# The 1/6 condition without the isolated-pair assumption

I use atomic units and the nonrelativistic Hamiltonian of two electrons around a fixed charge $Z$. Let $\mathbf r=\mathbf r_1-\mathbf r_2$ and $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$, with angle $\gamma$ between them. For $r<2R$,

$$H=-\nabla_r^2+\frac1r+H_R-\frac{Zr^2}{2R^3}P_2(\cos\gamma)+O(r^4),\qquad H_R=-\frac14\nabla_R^2-\frac{2Z}{R}.$$

I take a singlet eigenfunction $\psi$ of energy $E$, orbital angular momentum $L$ and parity $(-1)^{L+1}$, expandable in powers of $r$ at fixed $R>0$. Exchange symmetry excludes odd relative waves $l$. An $l=0$ wave would carry all of $L$ in $\mathbf R$ and have parity $(-1)^L$, so it is absent and $\psi$ vanishes at $r=0$. The lowest allowed wave is $l=2$:

$$\psi_2=r^2(f+rg+r^2h+\dots),\qquad f=\sum_m f_{2m}(\mathbf R)\,Y_{2m}(\hat{\mathbf r}),$$

with $f\neq0$, and $g$, $h$ of the same form.

## Where the assumption enters

Treating the pair as isolated means keeping $-\nabla_r^2+1/r$ and discarding the rest of $H-E$. Since

$$\nabla_r^2\left(r^{k+2}Y_{2m}\right)=k(k+5)\,r^kY_{2m},$$

orders $r$ and $r^2$ of the Schrödinger equation give $6g=f$ and $14h=g$. Hence

$$\psi_2=r^2f\left(1+\frac r6+\frac{r^2}{84}+\dots\right).$$

## Dropping it

The restored term $(H_R-E)\psi_2$ starts at order $r^2$, and the $P_2$ term at $r^4$. Neither reaches order $r$, so the coefficient $1/6$ survives. Order $r^2$ becomes $-14h+g+(H_R-E)f=0$, giving

$$h=\frac f{84}+\frac{(H_R-E)f}{14}.$$

The second term is the first correction. To reduce it to one number I project onto $f$, integrating over $\mathbf R$ and $\hat{\mathbf r}$; this also removes the $l=4$ wave, which enters $\psi$ at $r^4$. Then

$$\frac{\langle f|h\rangle}{\langle f|f\rangle}=\frac1{84}+\delta,\qquad \delta=\frac{\langle H_R\rangle-E}{14},$$

where averages are taken with normalised $f$.

## Size for 2p3d ¹D° of Be²⁺

As an assumed model I take $f$ and $E$ from hydrogenic orbitals with the repulsion switched off; the numbers below are the model's. Then $E=-13Z^2/72$. With $v_+=v_x+iv_y$, the $M=2$ component is

$$\psi\propto(\mathbf r_1\times\mathbf r_2)_+\left[r_{1+}e^{-Z(r_1/3+r_2/2)}-r_{2+}e^{-Z(r_1/2+r_2/3)}\right].$$

Its leading term in $r$ is

$$r^2f=\left[\left(1+\frac{ZR}{30}\right)A+\frac{Z}{6R}B\right]e^{-5ZR/6},$$

$$A=(\mathbf r\times\mathbf R)_+\,r_+,\qquad B=(\mathbf r\times\mathbf R)_+(\mathbf r\cdot\mathbf R)\,R_+-\frac{R^2}{5}A.$$

Here $A$ and $B$ are solid harmonics in $\mathbf R$ of degrees $\lambda=1$ and $3$, with angular mean squares in the ratio $1:4R^4/25$. The radial amplitudes, up to a common factor, are therefore

$$u_1=R\left(1+\frac{ZR}{30}\right)e^{-5ZR/6},\qquad u_3=\frac{ZR^2}{15}e^{-5ZR/6}.$$

Integrating with weight $R^2\,dR$, I get

$$\langle-\nabla_R^2\rangle=\frac{\sum_\lambda\int\left[R^2u_\lambda'^2+\lambda(\lambda+1)u_\lambda^2\right]dR}{\sum_\lambda\int R^2u_\lambda^2\,dR}=0.668\,Z^2$$

and $\langle1/R\rangle=0.397\,Z$. Thus $\langle H_R\rangle=-0.627\,Z^2$ and $\delta=-0.0319\,Z^2$.

At $Z=4$ this gives $\delta=-0.510$ bohr⁻², opposite in sign to the isolated-pair coefficient $1/84$ and 42.8 times as large.

The correction $\delta r^2$ has magnitude $6|\delta|r$ relative to the cusp term $r/6$. That is 31% at $r=0.1$ bohr, and the two terms cancel at

$$r_*=\frac1{6|\delta|}=0.327\ \text{bohr},$$

or 17.3 pm. This lies within the range $r<2R$ at the mean distance $\langle R\rangle=0.788$ bohr. In the model $r_*\propto Z^{-2}$ while $\langle R\rangle\propto Z^{-1}$, so the region where the cusp term exceeds the correction shrinks relative to the ion as $Z$ grows.

The isolated-pair factor $1+r/6+r^2/84$ is compared in the figure with the projected factor $1+r/6+(1/84+\delta)r^2$ of the model at $Z=4$, both truncated at order $r^2$. They leave $r=0$ with the same slope $1/6$. The isolated-pair curve keeps rising, whereas the corrected one peaks at $r=0.17$ bohr and is back almost at its starting value at $r_*=0.327$ bohr.

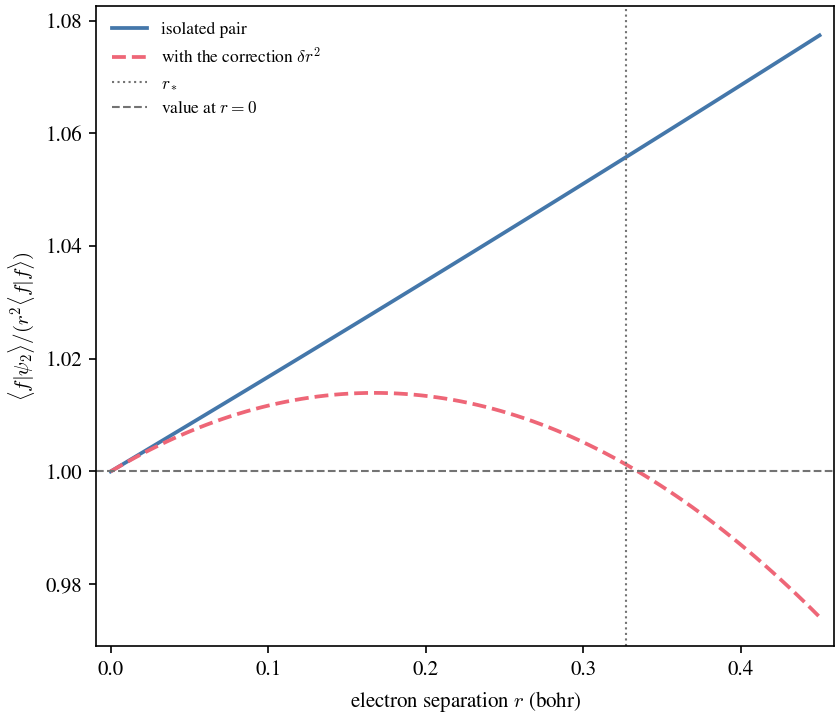

